# Equation of motion of the Bohmian conditional wavefunction

## 1. Premises and conventions

I split the coordinates of a closed, spinless, nonrelativistic system into a subsystem $x$ with mass $m$ and an environment $y$ with mass $M$. Each may have several components, and I assume nothing about the ratio $m/M$. Lower-case $x,y$ are arguments of functions, while capital $X(t),Y(t)$ are the positions along one trajectory. I work from four premises.

**P1. Dynamics.** The total wavefunction obeys

$$i\hbar\,\partial_t\Psi=\left[T_x+T_y+V(x,y)\right]\Psi,\qquad T_x=-\frac{\hbar^2}{2m}\nabla_x^2,\quad T_y=-\frac{\hbar^2}{2M}\nabla_y^2, \tag{1}$$

with a real potential $V$ and no vector potential.

**P2. Regularity.** $V$ and $\Psi$ are smooth and $\Psi$ is normalised. It decays, together with its derivatives, fast enough that surface terms vanish and that I may differentiate under integral signs.

**P3. Guidance.** Away from nodes I write $\Psi=Re^{iS/\hbar}$ with $R>0$ and $S$ real, and I set $\rho=|\Psi|^2$. The velocity fields are

$$v_x=\frac{\hbar}{m}\,\mathrm{Im}\frac{\nabla_x\Psi}{\Psi}=\frac{\nabla_xS}{m},\qquad v_y=\frac{\hbar}{M}\,\mathrm{Im}\frac{\nabla_y\Psi}{\Psi}=\frac{\nabla_yS}{M}, \tag{2}$$

and the positions move according to

$$\frac{dX}{dt}=v_x(X,Y,t),\qquad \frac{dY}{dt}=v_y(X,Y,t)\equiv u(t). \tag{3}$$

**P4. Ensemble.** The initial positions are distributed with density $\rho(x,y,0)$. For almost every initial point the solution of (3) exists and avoids the nodes throughout the time interval considered.

I keep the field $v_y$ and the vector $u$ distinct. The field $v_y(x,Y,t)$ is a function of $x$. The vector $u(t)$ is its value at the single point $x=X(t)$, so it carries no dependence on the argument $x$, although it does depend on which trajectory I follow.

## 2. Equivariance

I multiply (1) by $\Psi^*$ and subtract the complex conjugate of the product. The potential drops out because it is real. For the kinetic terms I use

$$\Psi^*\nabla^2\Psi-\Psi\nabla^2\Psi^*=\nabla\cdot\left(2i\,\mathrm{Im}\,\Psi^*\nabla\Psi\right).$$

By (2), $\mathrm{Im}\,\Psi^*\nabla_x\Psi=m\rho v_x/\hbar$, and likewise for $y$ with $M$. Division by $i\hbar$ leaves the continuity equation

$$\partial_t\rho+\nabla_x\cdot(\rho v_x)+\nabla_y\cdot(\rho v_y)=0. \tag{4}$$

For the next step I write $q=(x,y)$ and $v=(v_x,v_y)$. Let $q_t$ be the trajectory that starts at $q_0$, and let $D=\det(\partial q_t/\partial q_0)$ be the Jacobian of the flow. Liouville's formula for a smooth flow gives $dD/dt=D\,\nabla\cdot v$. Along the same trajectory, (4) gives

$$\frac{d}{dt}\rho(q_t,t)=\partial_t\rho+v\cdot\nabla\rho=-\rho\,\nabla\cdot v.$$

The two rates cancel in the product $\rho D$, and $D=1$ at $t=0$, so

$$\rho(q_t,t)\,D=\rho(q_0,0). \tag{5}$$

Now let $P(q,t)$ be the probability density of the positions in an ensemble of trajectories. The members that start in a volume $dq_0$ occupy the volume $D\,dq_0$ at time $t$, so $P(q_t,t)\,D=P(q_0,0)$. Dividing this by (5), I find that $P/\rho$ is constant along each trajectory. By P4 the ratio starts at 1, and therefore

$$P(x,y,t)=|\Psi(x,y,t)|^2 \tag{6}$$

throughout the interval. This is equivariance.

## 3. The conditional wavefunction

I define the conditional wavefunction as the slice of $\Psi$ through the actual position of the environment:

$$\psi(x,t)=\Psi\big(x,Y(t),t\big). \tag{7}$$

Two properties follow from the definition.

First, $\psi$ guides the subsystem. Differentiation with respect to $x$ commutes with setting $y=Y$, so the first of equations (3) becomes

$$\frac{dX}{dt}=\frac{\hbar}{m}\,\mathrm{Im}\frac{\nabla_x\psi}{\psi}\bigg|_{x=X}. \tag{8}$$

Second, $\psi$ gives the conditional statistics of the subsystem. I introduce the marginal density of the environment and the squared norm of the slice,

$$n(y,t)=\int\rho\,dx,\qquad N(t)=\int|\psi|^2dx=n\big(Y(t),t\big).$$

A conditional density is the joint density divided by the marginal. By (6), the density of $X(t)$ among the trajectories with a given value of $Y(t)$ is then

$$P(x\,|\,Y,t)=\frac{|\psi(x,t)|^2}{N(t)}. \tag{9}$$

Both (8) and (9) are unchanged if I multiply $\psi$ by a nonzero complex function of time. Such a factor therefore affects neither the motion nor the conditional statistics of the subsystem.

## 4. The equation of motion

Time enters (7) in two places, through the explicit argument and through $Y(t)$. The chain rule gives

$$\partial_t\psi(x,t)=\left[\partial_t\Psi+u\cdot\nabla_y\Psi\right]_{y=Y(t)}.$$

I multiply by $i\hbar$ and replace $i\hbar\,\partial_t\Psi$ by the right side of (1):

$$i\hbar\,\partial_t\psi=\left[T_x\Psi+V\Psi+T_y\Psi+i\hbar\,u\cdot\nabla_y\Psi\right]_{y=Y(t)}.$$

The operator $T_x$ differentiates within the slice, so $[T_x\Psi]_{y=Y}=T_x\psi$. The potential acts by multiplication, so $[V\Psi]_{y=Y}=V(x,Y)\psi$. The last two terms differentiate across the slice, and in them I have to take the derivatives before setting $y=Y$. The result is

$$\boxed{\;i\hbar\,\partial_t\psi=\left[T_x+V\big(x,Y(t)\big)\right]\psi+\Gamma(x,t)\;} \tag{10}$$

with the extra term

$$\boxed{\;\Gamma(x,t)=\left[T_y\Psi+i\hbar\,\frac{dY}{dt}\cdot\nabla_y\Psi\right]_{y=Y(t)}\;} \tag{11}$$

The first part of (10) is the Schrödinger equation of the subsystem in the potential of an environment placed at $Y(t)$. In $\Gamma$, the first term is the kinetic operator of the environment and the second comes from the motion of the slice.

The derivation of (10) used P1, P2 and the differentiability of $Y(t)$, so the equation holds for any differentiable path. Choosing the Bohmian path fixes $dY/dt$ through (3) and, with P4, gives $\psi$ the statistical meaning (9).

## 5. The extra term as a complex potential

Wherever $\psi\neq0$ I define $W=\Gamma/\psi$, so that (10) reads

$$i\hbar\,\partial_t\psi=\left[T_x+V(x,Y)+W(x,t)\right]\psi. \tag{12}$$

To separate $W$ into real and imaginary parts I differentiate the polar form of $\Psi$, using $\nabla_yS=Mv_y$:

$$\frac{\nabla_y\Psi}{\Psi}=\frac{\nabla_yR}{R}+\frac{iM}{\hbar}v_y,$$

$$\frac{\nabla_y^2\Psi}{\Psi}=\frac{\nabla_y^2R}{R}-\frac{M^2}{\hbar^2}v_y^2+\frac{iM}{\hbar}\left(2v_y\cdot\frac{\nabla_yR}{R}+\nabla_y\cdot v_y\right).$$

With the quantum potential of the environment, $Q_y=-\hbar^2\nabla_y^2R/(2MR)$, the two terms of $W$ are

$$\frac{T_y\Psi}{\Psi}=Q_y+\frac M2v_y^2-i\hbar\,v_y\cdot\frac{\nabla_yR}{R}-\frac{i\hbar}{2}\nabla_y\cdot v_y,$$

$$i\hbar\,u\cdot\frac{\nabla_y\Psi}{\Psi}=-Mu\cdot v_y+i\hbar\,u\cdot\frac{\nabla_yR}{R}.$$

I add them, complete the square in $v_y$, and use $2\nabla_yR/R=\nabla_y\ln\rho$. With every field evaluated at $(x,Y(t),t)$,

$$\mathrm{Re}\,W=Q_y+\frac M2\,(v_y-u)^2-\frac M2\,u^2, \tag{13}$$

$$\mathrm{Im}\,W=-\frac{\hbar}{2}\left[(v_y-u)\cdot\nabla_y\ln\rho+\nabla_y\cdot v_y\right]. \tag{14}$$

The difference $v_y-u$ is the velocity of the probability flow relative to the slice. It vanishes at $x=X$ by (3), so at the actual position of the subsystem $\mathrm{Im}\,W=-(\hbar/2)\nabla_y\cdot v_y$.

## 6. The norm is not conserved

I repeat the steps that led to (4), now starting from (10). The real potential $V(x,Y)$ drops out again, but $\Gamma$ leaves a source:

$$\partial_t|\psi|^2+\nabla_x\cdot\left(|\psi|^2v_x\right)=\frac2\hbar\,\mathrm{Im}(\psi^*\Gamma)=\frac2\hbar\,|\psi|^2\,\mathrm{Im}\,W. \tag{15}$$

Integration over $x$ removes the divergence by P2. Writing $\langle\cdot\rangle$ for the average with the conditional density (9), I get

$$\frac{d\ln N}{dt}=\frac2\hbar\,\langle\mathrm{Im}\,W\rangle. \tag{16}$$

To evaluate this average I insert (14) into the source of (15), which becomes

$$\frac2\hbar\,\rho\,\mathrm{Im}\,W=u\cdot\nabla_y\rho-\nabla_y\cdot(\rho v_y).$$

I define the mean velocity of the environment by $n\bar v=\int\rho v_y\,dx$. Since $u$ does not depend on $x$, it comes out of the integral over $x$, and

$$\frac{dN}{dt}=\left[(u-\bar v)\cdot\nabla_yn-n\,\nabla_y\cdot\bar v\right]_{y=Y}. \tag{17}$$

I can check (17) without using $W$. Integrating (4) over $x$ gives $\partial_tn+\nabla_y\cdot(n\bar v)=0$. The total derivative of $N=n(Y(t),t)$ is $\partial_tn+u\cdot\nabla_yn$, and eliminating $\partial_tn$ reproduces (17).

The norm thus changes in two ways. The trajectory can move relative to the mean flow across a gradient of $n$, and the mean flow can expand or contract. Whenever the right side of (17) is nonzero, the evolution (10) is not unitary; Section 9 gives an explicit case. The total state stays normalised meanwhile, because $N$ is the value of the marginal density at one point and $\int n\,dy=1$.

For the normalised slice $\tilde\psi=\psi/\sqrt N$, equations (12) and (16) give

$$i\hbar\,\partial_t\tilde\psi=\left[T_x+V(x,Y)+W-i\langle\mathrm{Im}\,W\rangle\right]\tilde\psi. \tag{18}$$

Normalising removes the mean of $\mathrm{Im}\,W$. Any variation of $\mathrm{Im}\,W$ with $x$ survives and shifts weight between different values of $x$, in addition to the transport by the current $|\tilde\psi|^2v_x$.

The function $\tilde\psi$ also appears in the exact factorisation, which I define by $\Psi=\chi(y,t)\,\Phi_y(x,t)$ with $\int|\Phi_y|^2dx=1$ for each $y$ where $n>0$. This condition makes $|\chi|^2=n$. Setting $y=Y(t)$ gives $\psi=\chi(Y,t)\,\Phi_Y$ and $N=|\chi(Y,t)|^2$. Hence $\tilde\psi$ equals the conditional factor $\Phi_y$ taken along the trajectory, up to a time-dependent phase.

## 7. The equation is not closed

The term $\Gamma$ contains derivatives across the slice, which the values of $\Psi$ on the slice do not determine. To find their equations of motion I take a single coordinate $y$ and define

$$\psi_j(x,t)=\partial_y^j\Psi\big|_{y=Y(t)},\qquad V^{(j)}(x,t)=\partial_y^jV\big|_{y=Y(t)},$$

so that $\psi_0=\psi$. I differentiate (1) $j$ times with respect to $y$, expand the derivative of $V\Psi$ by the Leibniz rule, and apply the chain rule as in Section 4:

$$i\hbar\,\partial_t\psi_j=T_x\psi_j+\sum_{l=0}^{j}\binom jl V^{(l)}\psi_{j-l}-\frac{\hbar^2}{2M}\psi_{j+2}+i\hbar\,u\,\psi_{j+1}. \tag{19}$$

The velocity in this equation is $u=(\hbar/M)\,\mathrm{Im}(\psi_1/\psi_0)$ at $x=X$. The case $j=0$ is (10). Each member couples to the next two, so (10) is the first equation of an infinite hierarchy, and solving it requires information on $\Psi$ beyond the slice.

## 8. Product states

Suppose that at some time $\Psi=f(x,t)\,\chi(y,t)$ with $f$ normalised. The $y$ derivatives in (11) then act on $\chi$, and $f$ cancels from the ratio $\Gamma/\psi$:

$$W=\left[\frac{T_y\chi+i\hbar\,u\cdot\nabla_y\chi}{\chi}\right]_{y=Y}. \tag{20}$$

This is independent of $x$. The extra term is therefore $\psi$ multiplied by a complex number $W(t)$. The field $v_y$ is independent of $x$ as well, so $v_y=u$ on the whole slice, and (13) and (14) reduce to

$$W(t)=Q_y-\frac M2u^2-\frac{i\hbar}{2}\nabla_y\cdot v_y. \tag{21}$$

If the potential is a sum, $V=V_1(x)+V_2(y)$, the product form persists. Indeed, let $f$ evolve with $T_x+V_1$ and $\chi$ with $T_y+V_2$; their product then solves (1). In that case $T_y\chi=i\hbar\,\partial_t\chi-V_2\chi$, and (20) becomes a total derivative:

$$W(t)=i\hbar\,\frac{d}{dt}\ln\chi\big(Y(t),t\big)-V_2\big(Y(t)\big). \tag{22}$$

I remove both $x$-independent terms from (12) by the substitution

$$\psi=\exp\left[-\frac i\hbar\int_0^t\big(W+V_2(Y)\big)\,dt'\right]\hat\psi=\frac{\chi(Y(t),t)}{\chi(Y(0),0)}\,\hat\psi,$$

which leaves

$$i\hbar\,\partial_t\hat\psi=\left[T_x+V_1(x)\right]\hat\psi. \tag{23}$$

By Section 3, $\hat\psi$ and $\psi$ give the same motion and the same conditional statistics. For an uncoupled product state the subsystem thus follows its own unitary Schrödinger equation, and any change of $N$ resides in the prefactor.

A coupling destroys the product form. At an instant when $\Psi=f\chi$, dividing (1) by $\Psi$ gives $i\hbar\,\partial_t\ln\Psi=T_xf/f+T_y\chi/\chi+V$ away from nodes. A mixed derivative with respect to one component of $x$ and one of $y$ eliminates the first two terms on the right:

$$i\hbar\,\partial_t\left(\partial_x\partial_y\ln\Psi\right)=\partial_x\partial_yV. \tag{24}$$

The quantity $\partial_x\partial_y\ln\Psi$ vanishes for a product. Where $\partial_x\partial_yV\neq0$ it grows linearly in time from zero, so (20) applies at that instant and its premise fails immediately afterwards.

## 9. Illustration: an H atom scattering from a Cu surface oscillator

### The model

I take one coordinate for each atom along the outward surface normal. The H atom is at $x$, and one Cu atom is displaced by $y$ from its rest position. The origin of $x$ is the point where the contact force vanishes when $y=0$. The assumed potential is

$$V(x,y)=\frac k2\,(x-y)^2+\frac M2\,\Omega^2y^2. \tag{25}$$

The contact parabola extends over all $x-y$ as part of the model's definition. I treat one inward and outward swing of the H atom as the collision. All numbers below belong to this model.

The masses are $m$ = 1.008 amu and $M$ = 63.546 amu. I assume a contact stiffness $k$ = 2 eV/Å². I also assume that the oscillator has the Debye frequency, $\hbar\Omega=k_B\Theta_D$, with the compiled value $\Theta_D$ = 343 K for Cu (listed by Wikipedia). This gives $\hbar\Omega$ = 29.6 meV.

I scale the variables as $a=x/\ell_x$, $b=y/\ell_y$ and $\tau=\Omega t$, where

$$\ell_x=\sqrt{\frac{\hbar}{m\Omega}},\qquad \ell_y=\sqrt{\frac{\hbar}{M\Omega}}.$$

These lengths are $\ell_x$ = 0.375 Å and $\ell_y$ = 0.0472 Å. In units of $\hbar\Omega$ the Hamiltonian is

$$H=-\tfrac12\left(\partial_a^2+\partial_b^2\right)+\tfrac12g\,(a-\epsilon b)^2+\tfrac12b^2,$$

with $g=k/(m\Omega^2)$ = 9.49 and $\epsilon=\sqrt{m/M}$ = 0.126.

At $t=0$ the Cu atom is in the ground state of its own oscillator. The H atom is a Gaussian packet centred at $x=0$, with an assumed standard deviation $\ell_x/\sqrt2$ in position. Its mean momentum is $-\sqrt{2mE}$, with incident energy $E$ = 1 eV. Normalised in the scaled variables, the initial state is the product

$$\Psi(a,b,0)=\pi^{-1/2}\exp\left[-\tfrac12\left(a^2+b^2\right)-ipa\right], \tag{26}$$

where $p=\sqrt{2E/\hbar\Omega}$ = 8.23.

### The total wavefunction

I rotate to normal coordinates $\xi_1=ca-sb$ and $\xi_2=sa+cb$, with $c=\cos\theta$ and $s=\sin\theta$. The cross term of the potential vanishes when

$$\tan2\theta=\frac{2g\epsilon}{g-1-g\epsilon^2}.$$

The denominator is positive for my parameters, and I take the root with $0<\theta<\pi/4$, which is $\theta$ = 0.140 rad. The eigenvalue equation of the stiffness matrix for the vector $(c,-s)$ gives $\omega_1^2=g+g\epsilon\tan\theta$. The determinant of that matrix is $g$, so $\omega_2^2=g/\omega_1^2$. In units of $\Omega$ the frequencies are $\omega_1$ = 3.11 and $\omega_2$ = 0.991. I define the duration of the collision as half a period of the fast mode, $t_c=\pi/(\omega_1\Omega)$ = 22.5 fs.

The rotation preserves $a^2+b^2$, so (26) is also a product in $\xi_1$ and $\xi_2$, with initial momenta $p_1=-pc$ and $p_2=-ps$. The modes are uncoupled, and therefore $\Psi=\phi_1\phi_2$ at later times. For each mode I try

$$\phi_j=\pi^{-1/4}z_j^{-1/2}\exp\left[-\tfrac12\alpha_j(\xi_j-\bar\xi_j)^2+i\bar p_j(\xi_j-\bar\xi_j)+\tfrac i2\bar\xi_j\bar p_j\right], \tag{27}$$

with the square root continued from $z_j=1$. I substitute this into the oscillator equation and compare powers of $\xi_j-\bar\xi_j$. With a prime for $d/d\tau$, the equation is satisfied if

$$\alpha_j'=i\left(\omega_j^2-\alpha_j^2\right),\qquad z_j'=i\alpha_jz_j,\qquad \bar\xi_j'=\bar p_j,\qquad \bar p_j'=-\omega_j^2\bar\xi_j.$$

The first two conditions combine to $z_j''=-\omega_j^2z_j$. The initial values $z_j=\alpha_j=1$, $\bar\xi_j=0$ and $\bar p_j=p_j$ then give

$$z_j=\cos\omega_j\tau+\frac{i}{\omega_j}\sin\omega_j\tau,\qquad \bar\xi_j=\frac{p_j}{\omega_j}\sin\omega_j\tau,\qquad \bar p_j=p_j\cos\omega_j\tau.$$

With $r_j=|z_j|$, the width parameter is

$$\alpha_j=\frac{1+i\left(\omega_j-\omega_j^{-1}\right)\sin\omega_j\tau\cos\omega_j\tau}{r_j^2}=\frac1{r_j^2}-i\,\frac{r_j'}{r_j}.$$

### The trajectories

In the scaled variables the velocity is the gradient of the phase of $\Psi$, so the guidance law keeps its form under the rotation. From (27) it reads $\xi_j'=\bar p_j+(r_j'/r_j)(\xi_j-\bar\xi_j)$, with the solution

$$\xi_j(\tau)=\bar\xi_j(\tau)+r_j(\tau)\,\xi_j(0). \tag{28}$$

The actual positions are $a_X=X/\ell_x=c\xi_1+s\xi_2$ and $b_Y=Y/\ell_y=-s\xi_1+c\xi_2$. The Jacobian of this flow is $D=r_1r_2$. Along a trajectory, (27) gives $\rho=(\pi r_1r_2)^{-1}\exp[-\xi_1(0)^2-\xi_2(0)^2]$, so $\rho D$ is constant, as (5) requires.

### The complex potential and the norm

The logarithm of $\Psi$ is quadratic in $a$ and $b$. I need two of its second derivatives,

$$A_{ab}=-\partial_a\partial_b\ln\Psi=cs\,(\alpha_2-\alpha_1),\qquad A_{bb}=-\partial_b^2\ln\Psi=s^2\alpha_1+c^2\alpha_2.$$

The state is a product in $x$ and $y$ when $A_{ab}=0$. This holds at $\tau=0$, where $A_{ab}'=ics\,(\omega_2^2-\omega_1^2)=-ig\epsilon$, in agreement with (24).

Let $L=\partial_b\ln\Psi$ on the slice. Then $\partial_b^2\Psi/\Psi=L^2-A_{bb}$, and (11) gives

$$\frac{W}{\hbar\Omega}=-\tfrac12\left(L^2-A_{bb}\right)+ib_Y'L=\tfrac12\left[A_{bb}-b_Y'^2-(L-ib_Y')^2\right].$$

At $a=a_X$ the imaginary part of $L$ is $b_Y'$ by the guidance law. Its real part there follows from (27) and (28):

$$\lambda=\frac{s\,\xi_1(0)}{r_1}-\frac{c\,\xi_2(0)}{r_2}.$$

Since $L$ is linear in $a$ with slope $-A_{ab}$, I have $L-ib_Y'=\lambda-A_{ab}(a-a_X)$. Expanding the square and restoring units gives

$$W=W_0+W_1\,(x-X)+W_2\,(x-X)^2, \tag{29}$$

$$W_0=\frac{\hbar\Omega}{2}\left(A_{bb}-\lambda^2-b_Y'^2\right),\qquad W_1=\frac{\hbar\Omega}{\ell_x}\,\lambda A_{ab},\qquad W_2=-\frac{\hbar\Omega}{2\ell_x^2}\,A_{ab}^2.$$

Both $x$-dependent terms vanish with $A_{ab}$, which is the product-state result of Section 8.

For the norm I use $N=n(Y,t)$. Under $\rho$ the two normal coordinates are independent Gaussian variables with variances $r_j^2/2$. Hence $b=-s\xi_1+c\xi_2$ is Gaussian with variance $\beta/2$, where $\beta=s^2r_1^2+c^2r_2^2$. In the scaled variables,

$$N=\frac{e^{-\delta^2/\beta}}{\sqrt{\pi\beta}},\qquad \delta=-s\,r_1\,\xi_1(0)+c\,r_2\,\xi_2(0), \tag{30}$$

where $\delta$ is the distance of $b_Y$ from the centre of the marginal.

### Numbers

I follow two trajectories, labelled $+$ and $-$. Both start with the Cu atom one standard deviation outward, $b_Y(0)=1/\sqrt2$, and the H atom starts at $a_X(0)=\pm1/\sqrt2$. They share the same initial conditional wavefunction, because they share $Y(0)$.

At $t=0$ I have $A_{ab}=0$, $A_{bb}=1$, $b_Y'=0$ and $\lambda=-1/\sqrt2$. On both trajectories $W$ is then the constant $\hbar\Omega/4$ = 7.39 meV. Equations (28) and (30) give the subsequent course of the collision at intervals of $t_c/4$.

| $t$ (fs) | $X_+$ (Å) | $Y_+$ (Å) | $\lvert A_{ab}\rvert$ | $N_+/N(0)$ | $N_-/N(0)$ |
|---|---|---|---|---|---|
| 0 | 0.265 | 0.0334 | 0 | 1 | 1 |
| 5.6 | -0.495 | 0.0332 | 0.366 | 0.969 | 1.040 |
| 11.3 | -0.887 | 0.0274 | 1.194 | 0.916 | 1.106 |
| 16.9 | -0.521 | 0.0099 | 0.365 | 0.965 | 1.037 |
| 22.5 | 0.214 | -0.0118 | 0.002 | 0.993 | 0.995 |

On the $+$ trajectory the H atom moves inward, turns round, and is moving outward at $t_c$, while the Cu atom ends below its starting position. At $t=t_c/4$ the coefficients of (29) on this trajectory are as follows.

| Coefficient | Real part | Imaginary part |
|---|---|---|
| $W_0$ (meV) | 7.93 | 0.661 |
| $W_1$ (meV/Å) | 5.99 | 18.6 |
| $W_2$ (meV/Å²) | 11.5 | −8.23 |

The imaginary parts of $W_1$ and $W_2$ are nonzero, so at this instant no time-dependent prefactor can remove $\mathrm{Im}\,W$ from (12). Averaging $\mathrm{Im}\,W$ over $|\psi|^2$ by numerical integration, I obtain from (16) the rate $d\ln N/dt$ = −10.7 ps⁻¹. Differentiating the marginal density (30) along the trajectory gives the same rate, −10.7 ps⁻¹.

At $t_c/2$ the squared norm has fallen by 8.4 % on the $+$ trajectory and risen by 11 % on the $-$ trajectory. One initial function has evolved into two functions whose norms differ from each other and from the initial norm. The evolution (10) in this collision is therefore not unitary, and it is not determined by the initial conditional wavefunction alone.

The plot below shows $N(t)/N(0)$ from (30) over the whole collision for the two trajectories, which share $b_Y(0)=1/\sqrt2$ and start at $a_X(0)=\pm1/\sqrt2$. Unitary evolution would keep both curves at 1. Instead they move in opposite directions, lie farthest apart near $t_c/2$ = 11.3 fs, and return at $t_c$ to 0.993 on the $+$ trajectory and 0.995 on the $-$ trajectory.

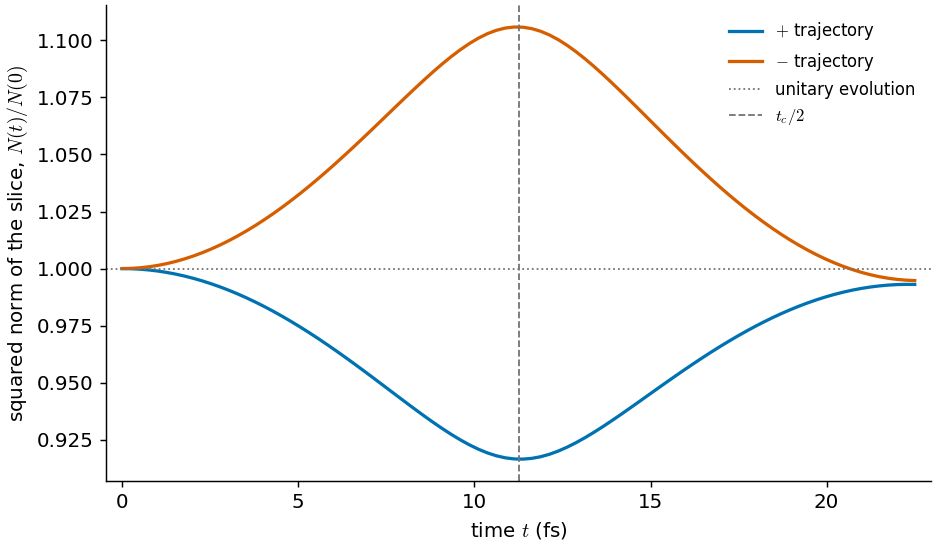

